# Single-histogram reweighting and its range of validity

## 1. Premises and conventions

- A configuration $x$ has energy $E(x)$. The canonical density at inverse temperature $\beta=1/(k_BT)$ is $p_\beta(x)=e^{-\beta E(x)}/Z(\beta)$, with $Z(\beta)=\int e^{-\beta E(x)}\,dx$. For discrete configurations the integral is a sum.
- $E(x)$ does not depend on temperature.
- One run at $\beta_0$ supplies $N$ independent draws $x_1,\dots,x_N$ from $p_{\beta_0}$, with energies $E_i$ and observable values $A_i$.
- The target is $\langle A\rangle_\beta$ at another $\beta$. Write $\delta=\beta-\beta_0$ and $w(x)=e^{-\delta E(x)}$. The averages $\langle w\rangle_{\beta_0}$, $\langle w^2\rangle_{\beta_0}$ and $\langle w^2A^2\rangle_{\beta_0}$ are finite.
- $U(\beta)=\langle E\rangle_\beta$, $U_0=U(\beta_0)$, and $\sigma^2$ is the variance of $E$ at $\beta_0$. $C=dU/dT$ is the heat capacity of the whole system that belongs to $E$, taken at $T_0$.

## 2. The reweighting identity

Split the Boltzmann factor as $e^{-\beta E}=e^{-\delta E}e^{-\beta_0E}$. Then

$$
\langle A\rangle_\beta=\frac{\int A\,e^{-\delta E}e^{-\beta_0E}\,dx}{\int e^{-\delta E}e^{-\beta_0E}\,dx}
=\frac{\langle A\,w\rangle_{\beta_0}}{\langle w\rangle_{\beta_0}},
$$

where numerator and denominator were both divided by $Z(\beta_0)$. Replacing the averages by sample means gives the estimator

$$
\hat A=\frac{\sum_i A_i\,e^{-\delta E_i}}{\sum_i e^{-\delta E_i}} .
$$

**Histogram form.** For discrete energy levels, let $H(E)$ count the draws with energy $E$, and let $A(E)$ be the mean of $A_i$ over those draws. Grouping equal energies gives

$$
\hat A=\frac{\sum_E H(E)\,A(E)\,e^{-\delta E}}{\sum_E H(E)\,e^{-\delta E}} .
$$

**Continuous energies.** Use bins of width $\Delta$ and evaluate the exponential at the bin centre. An energy differs from its bin centre by at most $\Delta/2$, so each weight changes by a factor between $e^{-|\delta|\Delta/2}$ and $e^{|\delta|\Delta/2}$. For $A\ge0$ the same bounds hold for the numerator and for the denominator. The binned estimate therefore differs from the unbinned one by a factor between $e^{-|\delta|\Delta}$ and $e^{|\delta|\Delta}$.

**Overflow.** Multiplying every weight by $e^{\delta E_r}$ leaves $\hat A$ unchanged, since the factor cancels. If $E_r$ is the sampled energy with the largest weight, all factors $e^{-\delta(E_i-E_r)}$ lie between 0 and 1.

## 3. Statistical cost

**Effective number of draws.** Suppose first that, at fixed energy, $A$ has a mean and a variance $v$ that do not depend on the energy. With the energies held fixed, the $A_i$ are independent and the weights are constants, so

$$
\operatorname{Var}(\hat A\mid E_1,\dots,E_N)=v\,\frac{\sum_iw_i^2}{(\sum_iw_i)^2}=\frac{v}{N_{\rm eff}},
\qquad
N_{\rm eff}=\frac{(\sum_iw_i)^2}{\sum_iw_i^2}.
$$

By the law of large numbers, for $N\to\infty$,

$$
\frac{N_{\rm eff}}{N}\to\frac{\langle w\rangle_{\beta_0}^2}{\langle w^2\rangle_{\beta_0}} .
$$

From here on, $N_{\rm eff}/N$ denotes this limit.

**Partition-function form.** By definition of $Z$,

$$
\langle w\rangle_{\beta_0}=\frac{Z(\beta_0+\delta)}{Z(\beta_0)},\qquad
\langle w^2\rangle_{\beta_0}=\frac{Z(\beta_0+2\delta)}{Z(\beta_0)} .
$$

Hence $N_{\rm eff}/N=e^{-D(\delta)}$ with

$$
D(\delta)=\ln Z(\beta_0)+\ln Z(\beta_0+2\delta)-2\ln Z(\beta_0+\delta).
$$

**General observable.** Let $\bar A=\langle A\rangle_\beta$. Then

$$
\hat A-\bar A=\frac{N^{-1}\sum_iw_i(A_i-\bar A)}{N^{-1}\sum_iw_i}.
$$

The reweighting identity gives the terms of the numerator zero mean at $\beta_0$. The central limit theorem applies to the numerator, and the denominator tends to $\langle w\rangle_{\beta_0}$. So $\sqrt N(\hat A-\bar A)$ tends to a normal variable of zero mean and variance

$$
V_A=\frac{\langle w^2(A-\bar A)^2\rangle_{\beta_0}}{\langle w\rangle_{\beta_0}^2}.
$$

**Small shifts.** Differentiating $\ln Z$ gives

$$
\frac{d\ln Z}{d\beta}=-U,\qquad
\frac{d^2\ln Z}{d\beta^2}=\langle E^2\rangle_\beta-\langle E\rangle_\beta^2 .
$$

At $\beta_0$ the second derivative is $\sigma^2=-dU/d\beta$. With $d\beta=-dT/(k_BT^2)$ this becomes

$$
\sigma^2=k_BT_0^2\,C .
$$

In the Taylor series of $D$, the constant and linear terms cancel. The quadratic coefficient is $(4-2)/2=1$ times $(\ln Z)''$, and the cubic one is $(8-2)/6=1$ times $(\ln Z)'''$. For smooth $\ln Z$,

$$
D(\delta)=\sigma^2\delta^2+(\ln Z)'''(\beta_0)\,\delta^3+O(\delta^4).
$$

The leading term needs no assumption about the shape of the energy distribution.

## 4. Gaussian energies

Add the premise that the energy density at $\beta_0$ is

$$
P_0(E)=\frac{1}{\sqrt{2\pi}\,\sigma}\exp\!\left[-\frac{(E-U_0)^2}{2\sigma^2}\right].
$$

**Peak shift.** For any real $a$, completing the square gives

$$
-\frac{(E-U_0)^2}{2\sigma^2}-aE
=-\frac{(E-U_0+a\sigma^2)^2}{2\sigma^2}-aU_0+\frac{a^2\sigma^2}{2}.
$$

With $a=\delta$, the reweighted density is again Gaussian with variance $\sigma^2$, and its centre is

$$
U(\beta)=U_0-\delta\,\sigma^2 .
$$

Cooling ($\delta>0$) moves the peak to lower energy. In units of the width, the peak moves by $s=|\delta|\sigma$.

**Loss of draws.** Integrating the completed square over $E$ gives $\langle e^{-aE}\rangle_{\beta_0}=e^{-aU_0+a^2\sigma^2/2}$. Use $a=\delta$ and $a=2\delta$:

$$
\frac{N_{\rm eff}}{N}
=\frac{e^{-2\delta U_0+\delta^2\sigma^2}}{e^{-2\delta U_0+2\delta^2\sigma^2}}
=e^{-\delta^2\sigma^2}=e^{-s^2}.
$$

**Error of the mean energy.** Put $A=E$ in $V_A$. The density proportional to $w^2P_0$ has centre $U_0-2\delta\sigma^2$ and variance $\sigma^2$. Its centre lies $|\delta|\sigma^2$ from $U(\beta)$, so the mean of $(E-U(\beta))^2$ under it is $\sigma^2+\delta^2\sigma^4$. Multiplying by $\langle w^2\rangle_{\beta_0}/\langle w\rangle_{\beta_0}^2=e^{s^2}$,

$$
V_E=\sigma^2(1+s^2)\,e^{s^2}.
$$

The standard error of the reweighted mean energy is $\sqrt{V_E/N}$ to leading order in $1/N$. It exceeds $\sigma/\sqrt{N_{\rm eff}}$ by the factor $\sqrt{1+s^2}$, because $E$ itself is correlated with the weights.

**Draws behind the estimate.** Half of $\langle w^2\rangle_{\beta_0}$ comes from energies beyond $U_0-2\delta\sigma^2$, on the side away from $U_0$. This point lies $2s$ standard deviations from the centre of $P_0$. The expected number of draws beyond it is

$$
n_{1/2}=\frac N2\,\operatorname{erfc}\!\left(\sqrt2\,s\right).
$$

The count is binomial, so its variance is at most $n_{1/2}$ and its relative standard deviation is at most $n_{1/2}^{-1/2}$. A small $n_{1/2}$ means that the sample mean of $w^2$, and with it the sample value of $N_{\rm eff}$, rests on few draws.

## 5. The temperature window

Demand $N_{\rm eff}/N\ge r$ with a chosen $0<r<1$, and write $q=\ln(1/r)$. The Gaussian result turns this into $|\delta|\sigma\le\sqrt q$. Since $\sigma=k_BT_0\sqrt{C/k_B}$,

$$
k_BT_0|\delta|\le\varepsilon,\qquad
\varepsilon=\sqrt q\left(\frac{C}{k_B}\right)^{-1/2}.
$$

From $\beta=\beta_0+\delta$ follows $T=T_0/(1+k_BT_0\delta)$. For $\varepsilon<1$ the window is therefore

$$
\frac{T_0}{1+\varepsilon}\le T\le\frac{T_0}{1-\varepsilon},
$$

and to first order in $\varepsilon$

$$
\frac{|T-T_0|}{T_0}\le\sqrt q\left(\frac{C}{k_B}\right)^{-1/2}.
$$

Here $C$ is extensive. At fixed heat capacity per particle, the relative window shrinks as the inverse square root of the number of particles.

## 6. Size dependence at a critical point

Take a periodic cube of edge $L$ in $d$ dimensions, simulated at $\beta_0=\beta_c$. The premise is the finite-size scaling form

$$
\ln Z=L^df(\beta)+F(y),\qquad y=(\beta-\beta_c)L^{1/\nu},
$$

with smooth $f$ and $F$, and $2/\nu\ne d$. Define $\alpha=2-d\nu$ (hyperscaling). Two derivatives at $\beta_c$ give

$$
\sigma^2=f''(\beta_c)\,L^d+F''(0)\,L^{2/\nu}.
$$

The coefficient of the leading power is taken as positive. The ratio of the second power to the first is $L^{2/\nu-d}=L^{\alpha/\nu}$, so the sign of $\alpha$ decides which term leads. At $\beta=\beta_c+\delta$ the scaling variable is $y=\delta L^{1/\nu}$, and the function $D$ of Section 3 becomes

$$
D=L^d\left[f''(\beta_c)\delta^2+O(\delta^3)\right]+G(y),\qquad
G(y)=F(0)+F(2y)-2F(y).
$$

**Case $\alpha>0$.** Hold $y$ fixed. The first term is of order $L^{d-2/\nu}$ and vanishes as $L\to\infty$, so $D\to G(y)$. The condition $G(y)\le q$ selects values of $y$ independent of $L$, and the window in $\delta$ scales as $L^{-1/\nu}$. Since $\sigma\propto L^{1/\nu}$, this is again the scaling $(C/k_B)^{-1/2}$. The numerical prefactor follows from $G$ and need not be the Gaussian $\sqrt q$.

**Case $\alpha<0$.** Now $\sigma\propto L^{d/2}$. Hold $s=|\delta|\sigma$ fixed, so that $|\delta|\propto L^{-d/2}$. Then $L^df''(\beta_c)\delta^2\to s^2$, and the cubic remainder is of order $L^{-d/2}$. Further, $|y|\propto L^{1/\nu-d/2}\to0$, so $G(y)\to G(0)=0$. Hence $D\to s^2$: the Gaussian law for $N_{\rm eff}$ emerges from the scaling form, and

$$
\frac{|T-T_c|}{T_c}\propto L^{-d/2}.
$$

**Comparison with the critical region.** The region $|y|\le1$ has width $L^{-1/\nu}$ in $\beta$. For $\alpha<0$ the ratio of the reweighting window to this region scales as

$$
L^{1/\nu-d/2}=L^{\alpha/(2\nu)} ,
$$

which tends to zero. For small $|\alpha|$ this factor varies slowly, and the window then follows $L^{-1/\nu}$ up to that factor.

## 7. Illustration: a Heisenberg model of bcc iron

**Model.** Classical unit vectors $\mathbf S_i$ sit on a bcc lattice, with $E=-J\sum_{\langle ij\rangle}\mathbf S_i\cdot\mathbf S_j$ over nearest neighbours and $J>0$. A periodic cube of $L$ cubic cells per edge holds $2L^3$ spins. $J$ is set so that the critical temperature of the model equals the Curie temperature of bcc iron, 1043 K (compiled value, Brännvall 2024). The run is made at this $T_0$.

**Inputs.** The heat capacity per spin is assumed to be 2.5 $k_B$ at $T_0$ for both sizes below, and the energies are taken as Gaussian. Each run supplies 100000 independent draws. The target temperature is 1040 K, and the window uses $r=1/e$, so $q=1$.

**Steps for $L=$ 20.**

1. $C/k_B$ is $2L^3$ times the value per spin: 40000.
2. $\sigma=k_BT_0\sqrt{C/k_B}$ = 18.0 eV.
3. $\delta=1/(k_BT)-1/(k_BT_0)$ = 0.0321 eV$^{-1}$.
4. $s=\delta\sigma$ = 0.577, hence $N_{\rm eff}/N=e^{-s^2}$ = 0.717.

The same formulas give the second column.

| Quantity | $L=$ 20 | $L=$ 40 |
|---|---|---|
| $C/k_B$ | 40000 | 3.20 × 10⁵ |
| $\sigma$ (eV) | 18.0 | 50.8 |
| $s$ | 0.577 | 1.63 |
| peak shift $-\delta\sigma^2$ (eV) | −10.4 | −83.0 |
| $N_{\rm eff}/N$ | 0.717 | 0.0698 |
| $n_{1/2}$ | 1.24 × 10⁴ | 55.0 |
| standard error of $U(\beta)$ (eV) | 0.0775 | 1.17 |
| lower end of window (K) | 1037.8 | 1041.2 |
| upper end of window (K) | 1048.2 | 1044.8 |

With energy bins of 0.1 eV, the bound of Section 2 limits the binning change of a non-negative observable to 0.32 percent at this target.

The target temperature $T$ is varied in the plot of the Gaussian result for $N_{\rm eff}/N$, with the run held at $T_0=$ 1043 K and the heat capacity per spin at 2.5 $k_B$. Each curve lies above the level $r=1/e$ only inside its temperature window, which is narrower for the larger system. At the marked target of 1040 K, the curve for $L=$ 20 is still above this level, while that for $L=$ 40 is already below it.

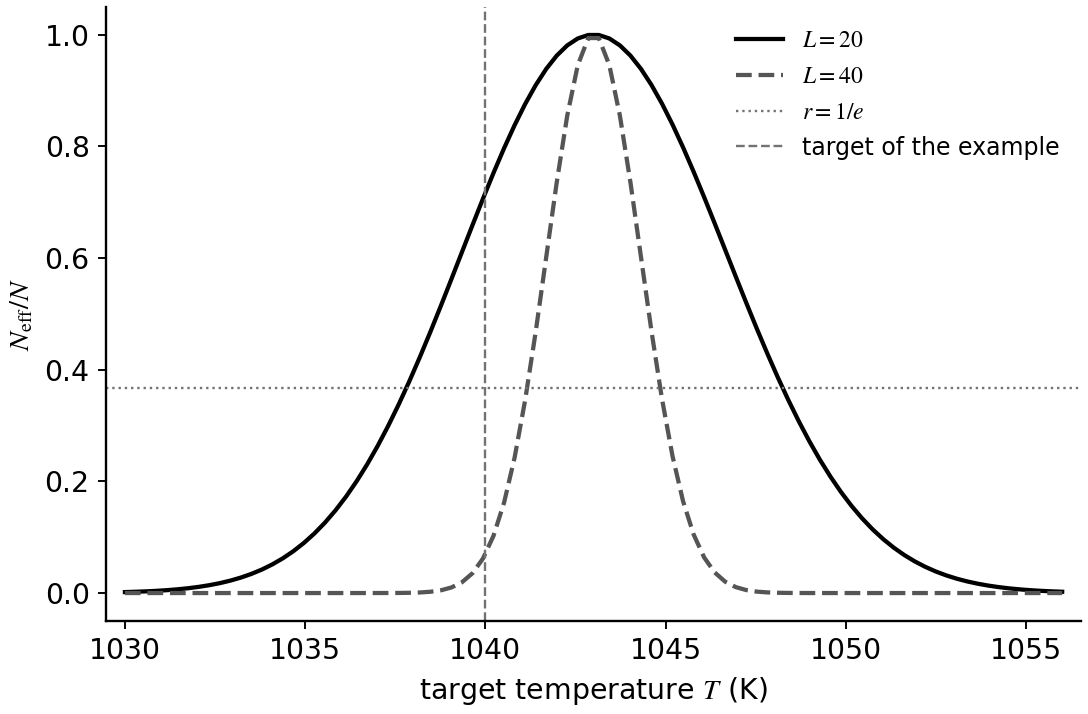

**Reading.** The target lies inside the window of the smaller system and outside that of the larger one. To reach the same $N_{\rm eff}$, the larger system needs 10.3 times as many draws. Its $n_{1/2}$ bounds the relative standard deviation of the count behind half of $\langle w^2\rangle_{\beta_0}$ by 0.13.

**Exponents.** With an assumed $\nu$ of 0.71 and $d=3$, $\alpha=2-3\nu$ is −0.13, which is negative. The window of the model then shrinks as $L^{-3/2}$, while the critical region shrinks as $L^{-1/\nu}$ with $1/\nu$ = 1.41. Their ratio falls as $L^{\alpha/(2\nu)}$, with exponent −0.092.